# Buffer capacity of a fluoride bath with bifluoride: a three-species model

## The result and its conventions

A bath contains hydrofluoric acid, fluoride and bifluoride. Write

$$x=[\mathrm{HF}],\quad f=[\mathrm{F^-}],\quad b=[\mathrm{HF_2^-}],\quad h=[\mathrm{H^+}],\quad w=[\mathrm{OH^-}].$$

Every symbol for a concentration stands for the concentration divided by 1 mol/L, so the equilibrium constants below are pure numbers. The solution is treated as ideal, with concentrations in place of activities, and $\mathrm{pH}=-\log_{10}h$.

Let $C$ be the concentration of strong base added. Its cation takes part in no equilibrium. The addition changes neither the volume nor the temperature, and the total fluoride $T$ stays fixed. The buffer capacity is the base needed per unit of pH,

$$\beta=\frac{dC}{d\,\mathrm{pH}}.$$

The statement to be shown is

$$\boxed{\;\beta=\ln 10\left(h+w+\frac{xf+xb+fb}{x+f+4b}\right)\;}$$

The plan is to solve the smallest model that contains all three products in the numerator, differentiate its closed solution, and compare the slope with a general derivation. The numbers are then worked out for an unbuffered bath with 0.5 mol/L of total fluoride.

## The smallest model

The numerator holds one product for each pair of fluoride species. Dropping any species would remove two of the three products, so the model needs all three. Two reactions connect them, and water adds a third:

$$\mathrm{HF\rightleftharpoons H^++F^-},\qquad K_a=\frac{hf}{x},$$

$$\mathrm{HF+F^-\rightleftharpoons HF_2^-},\qquad K_2=\frac{b}{xf},$$

$$\mathrm{H_2O\rightleftharpoons H^++OH^-},\qquad K_w=hw.$$

Two balances close the model. Bifluoride carries two fluorine atoms but one negative charge, so it enters them with different weights:

$$T=x+f+2b,\qquad C+h=f+b+w.$$

For the numerical work the model has the assumed constants $K_a=$ 7 × 10⁻⁴, $K_2=$ 4 and $K_w=$ 10⁻¹⁴. All numerical results below belong to this model bath.

## Closed solution at a given pH

Two dimensionless parameters control the fluoride species:

$$r=\frac{K_a}{h}=\frac fx,\qquad \kappa=K_2T.$$

The first rises tenfold per unit of pH. The second measures the tendency to form bifluoride. With $\xi=x/T$, the equilibria give

$$f=T r\xi,\qquad b=T\kappa r\xi^2.$$

The fluoride balance becomes a quadratic equation:

$$2\kappa r\,\xi^2+(1+r)\,\xi-1=0.$$

For $\kappa>0$ the product of its roots is negative, so one root is positive. Rationalising that root gives a form that also holds at $\kappa=0$:

$$\xi=\frac{2}{1+r+s},\qquad s=\sqrt{(1+r)^2+8\kappa r}.$$

The base needed to reach this pH follows from the charge balance. Its fluoride part is $f+b$. Since $2b=T-x-f$,

$$f+b=\frac{T-x+f}{2}=T\,y,\qquad y=\frac12+\frac{r-1}{1+r+s}.$$

The complete titration curve is therefore explicit:

$$C=T\,y(r)+\frac{K_w}{h}-h,\qquad r=\frac{K_a}{h}.$$

## The slope of the closed solution

A step $d\,\mathrm{pH}$ changes $\ln r$ by $\ln 10\;d\,\mathrm{pH}$. The fluoride part of the capacity is therefore $\ln 10\;T g$, with $g=r\,dy/dr$.

From the definition of $s$,

$$\frac{ds}{dr}=\frac{1+r+4\kappa}{s}.$$

The quotient rule then gives

$$g=\frac{r\left[\,2+s-(r-1)\dfrac{ds}{dr}\right]}{(1+r+s)^2}.$$

Put the bracket over the denominator $s$. Its numerator is

$$2s+(1+r)^2+8\kappa r-(r-1)(1+r+4\kappa)=2s+2(1+r)(1+2\kappa).$$

Hence

$$g=\frac{2r\left[s+(1+r)(1+2\kappa)\right]}{s\,(1+r+s)^2}.$$

The water part follows from $dh/d\,\mathrm{pH}=-h\ln 10$ and $dw/d\,\mathrm{pH}=w\ln 10$. Since $C$ contains $w-h$, both contributions are positive:

$$\beta=\ln 10\,(h+w+Tg).$$

### Back to concentrations

To compare this with the boxed result, insert the species of the model. The denominator is

$$x+f+4b=x\,(1+r+4\kappa r\xi)=x\,s,$$

because the positive root obeys $4\kappa r\xi=s-(1+r)$. The numerator is

$$xf+xb+fb=r x^2\left[1+\kappa\xi(1+r)\right].$$

Their ratio is

$$\frac{xf+xb+fb}{x+f+4b}=\frac{T r\xi\left[1+\kappa\xi(1+r)\right]}{s}=T g,$$

where the last step uses $\xi=2/(1+r+s)$. The closed model reproduces the boxed result at every pH and every $\kappa\ge0$.

## The general statement

The same result can be reached without solving for any concentration. This route also explains the factor 4 and the unit coefficients in the numerator.

Let species $i$ contain $p_i$ protons and $n_i$ fluorides, with concentration $c_i$. Mass action makes $c_i$ proportional to $h^{p_i}f^{n_i}$, so

$$d\ln c_i=p_i\,d\ln h+n_i\,d\ln f.$$

Define three sums:

$$S_{pp}=\sum_i p_i^2c_i,\qquad S_{pn}=\sum_i p_in_ic_i,\qquad S_{nn}=\sum_i n_i^2c_i.$$

Fixed total fluoride requires $S_{pn}\,d\ln h+S_{nn}\,d\ln f=0$. The bound protons $P=\sum_i p_ic_i$ then respond as

$$\frac{dP}{d\ln h}=S_{pp}-\frac{S_{pn}^2}{S_{nn}}.$$

Species $i$ has charge $p_i-n_i$, so the charge balance reads $C=T-P+w-h$. Since $d\ln h=-\ln 10\;d\,\mathrm{pH}$,

$$\beta=\ln 10\left(h+w+S_{pp}-\frac{S_{pn}^2}{S_{nn}}\right).$$

Lagrange's identity turns the fluoride part into a sum over pairs:

$$S_{pp}-\frac{S_{pn}^2}{S_{nn}}=\frac{\sum_{i<j}c_ic_j\,(p_in_j-p_jn_i)^2}{\sum_i n_i^2c_i}.$$

For the three species of the model the counts are:

| Species | Concentration | $p$ | $n$ | $n^2$ |
|---|---|---|---|---|
| HF | $x$ | 1 | 1 | 1 |
| F⁻ | $f$ | 0 | 1 | 1 |
| HF₂⁻ | $b$ | 1 | 2 | 4 |

The denominator is $x+f+4b$: bifluoride has weight 4 because its two fluorides enter squared. The pair factors $p_in_j-p_jn_i$ are

- HF with F⁻: $1\cdot1-0\cdot1=1$,
- HF with HF₂⁻: $1\cdot2-1\cdot1=1$,
- F⁻ with HF₂⁻: $0\cdot2-1\cdot1=-1$.

Each square is 1, which gives the numerator $xf+xb+fb$. The general statement and the closed model agree term by term.

The pair sum cannot be negative, and $h+w$ is positive. Thus $\beta>0$, and $C$ rises steadily with pH. Each value of $C$ belongs to one pH.

## Numbers for the unbuffered bath

Without added base, $C=0$. The explicit titration curve then gives one equation for the pH,

$$T\,y(K_a/h)+\frac{K_w}{h}-h=0.$$

For $T=$ 0.5 and the assumed constants, $\kappa=$ 2 and the root is pH = 1.526.

A second elimination checks this root. Put $f=K_ax/h$ and $b=K_2xf$ into the charge balance and multiply by $h$:

$$h^2=K_ax(1+K_2x)+K_w.$$

The left side is 8.855 × 10⁻⁴ and the right side is 8.855 × 10⁻⁴.

For comparison, the table also lists the point $r=1$, where pH = $\mathrm{p}K_a$ and $x=f$. There $y=1/2$ for every $\kappa$, so the base required is

$$C=\frac T2+\frac{K_w}{K_a}-K_a.$$

| Quantity | No added base | Point $r=1$ |
|---|---|---|
| pH | 1.53 | 3.15 |
| $C$ in mol/L | 0 | 0.249 |
| HF in mol/L | 0.451 | 0.155 |
| F⁻ in mol/L | 0.0106 | 0.155 |
| HF₂⁻ in mol/L | 0.0191 | 0.0955 |
| $h+w$ in mol/L | 0.0298 | 7.00 × 10⁻⁴ |
| Fluoride term $Tg$ in mol/L | 0.0253 | 0.0773 |
| $\beta$ in mol/L per pH unit | 0.127 | 0.179 |

In the unbuffered bath the free protons contribute more to $\beta$ than the fluoride term does. Leaving out $h$ would therefore lose more than half of the capacity. At $r=1$ the order is reversed.

### A finite addition as a test

Add 0.001 mol/L of strong base to the unbuffered bath. The capacity predicts

$$\Delta\mathrm{pH}\approx\frac{\Delta C}{\beta},$$

which is 0.007886. Solving the complete titration curve again at the new $C$ gives 0.007901. The two values agree within 1 percent. The capacity is the tangent to the curve, while the second value includes its curvature.

## What bifluoride does to the capacity

Setting $\kappa=0$ removes bifluoride. Then $s=1+r$, and the closed form reduces to the capacity of a simple weak acid:

$$g=\frac{r}{(1+r)^2},\qquad Tg=\frac{xf}{x+f}.$$

Two limits show how a positive $\kappa$ changes this curve.

**Acid side.** As $r\to0$, $s\to1$ and

$$\frac gr\to1+\kappa.$$

Bifluoride multiplies the limiting fluoride capacity by $1+\kappa$.

**Centre.** At $r=1$, write $q=\sqrt{1+2\kappa}$. Then $s=2q$ and

$$g=\frac{1}{2(1+q)}.$$

This is smaller than the weak-acid value $1/4$ whenever $\kappa>0$.

The area under the fluoride part is unchanged. As $r$ runs from zero to infinity, $y$ rises from 0 to 1, so

$$\int_{-\infty}^{\infty}g\,d(\ln r)=1$$

for every $\kappa$. Bifluoride moves capacity away from the centre without changing its total.

Both effects appear in the numbers. Take the same $T$, $K_a$ and $K_w$, but set $K_2=0$:

| Condition | $\beta$ with bifluoride | $\beta$ with $K_2=0$ |
|---|---|---|
| No added base | 0.127 | 0.0830 |
| pH = $\mathrm{p}K_a$ | 0.179 | 0.289 |

The capacities are in mol/L per pH unit. In the first row each bath has its own pH: 1.53 with bifluoride and 1.74 without it. Bifluoride raises the capacity of the unbuffered bath and lowers it at the centre.

### When the central maximum splits

The closed form is unchanged when $r$ is replaced by $1/r$. With $u=\ln r$, $g$ is therefore even in $u$ and has zero slope at $u=0$. To find the curvature, set $a=2\cosh(u/2)$ and $S=\sqrt{a^2+8\kappa}$. Then

$$g=\frac{2\left[S+a(1+2\kappa)\right]}{S(a+S)^2}.$$

At $u=0$, $a=2$, $da/du=0$ and $d^2a/du^2=1/2$. Logarithmic differentiation gives $d\ln g/da=(q-3)/(2q)$ at this point, and so

$$\left.\frac{d^2g}{du^2}\right|_{u=0}=\frac{q-3}{8q(1+q)}.$$

The centre is a maximum of the fluoride term for $q<3$, which means $\kappa<4$. For $\kappa>4$ it is a local minimum. With the assumed $K_2$, the change occurs at $T=4/K_2$, or 1 mol/L. The bath considered here lies below that value and has a maximum of $g$ at $r=1$.

$r$ is varied on a logarithmic axis in the plot of $g$, with $\kappa$ held at 0, 2, 4 or 20 along each curve. As $\kappa$ grows, the centre sinks and the flanks rise. At $\kappa=$ 4 the top is flat, and at $\kappa=$ 20 two maxima stand on either side of a minimum at $r=1$.

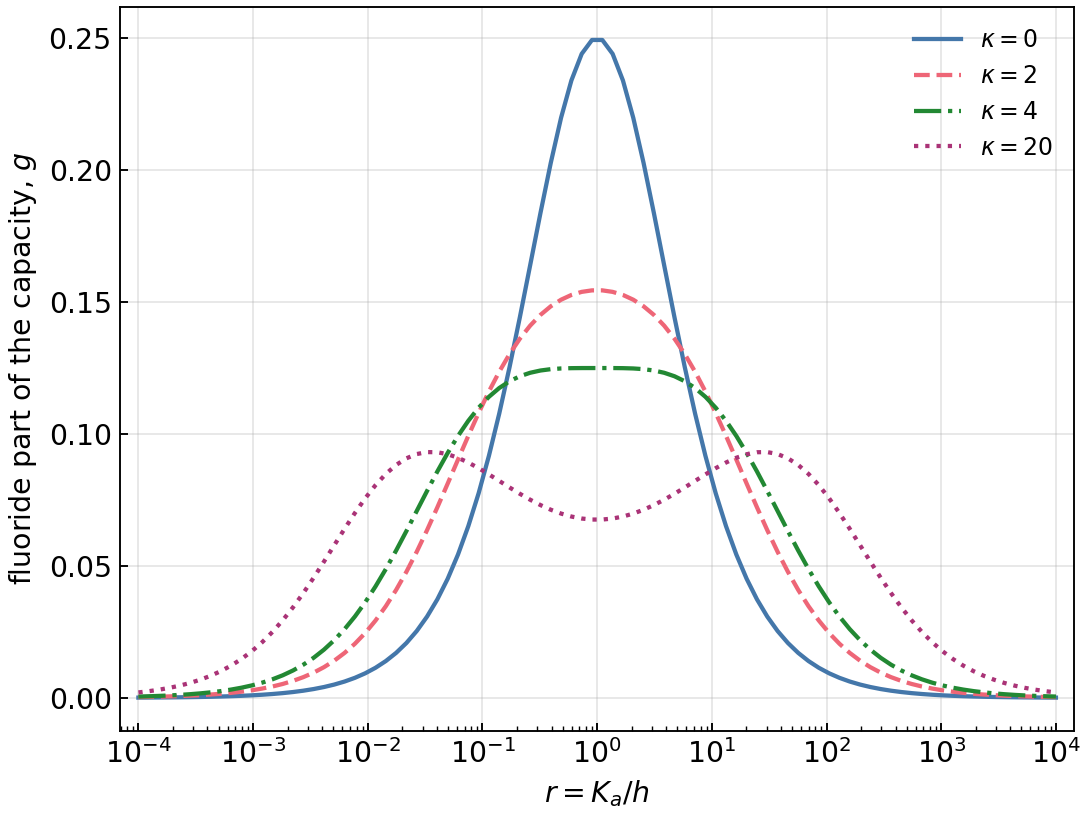

## Exercises with solutions

**1. Raising the pH.** How much strong base raises the pH of the unbuffered model bath by 0.1?

*Solution.* The tangent estimate $\beta\,\Delta\mathrm{pH}$ gives 0.01268 mol/L. Evaluating $C$ from the closed titration curve at the higher pH gives 0.01245 mol/L. The tangent overestimates the requirement for this step.

**2. Adding a neutral dimer.** Extend the model by a species $\mathrm{H_2F_2}$ with concentration $d$. What replaces the fluoride term?

*Solution.* The new species has $p=n=2$. Its pair factor with HF is $1\cdot2-2\cdot1=0$. With F⁻ and with HF₂⁻ the factor is $-2$, whose square is 4. The denominator gains $n^2d=4d$. The fluoride term becomes

$$\frac{xf+xb+fb+4fd+4bd}{x+f+4b+4d}.$$

At $d=0$ it returns to the three-species result.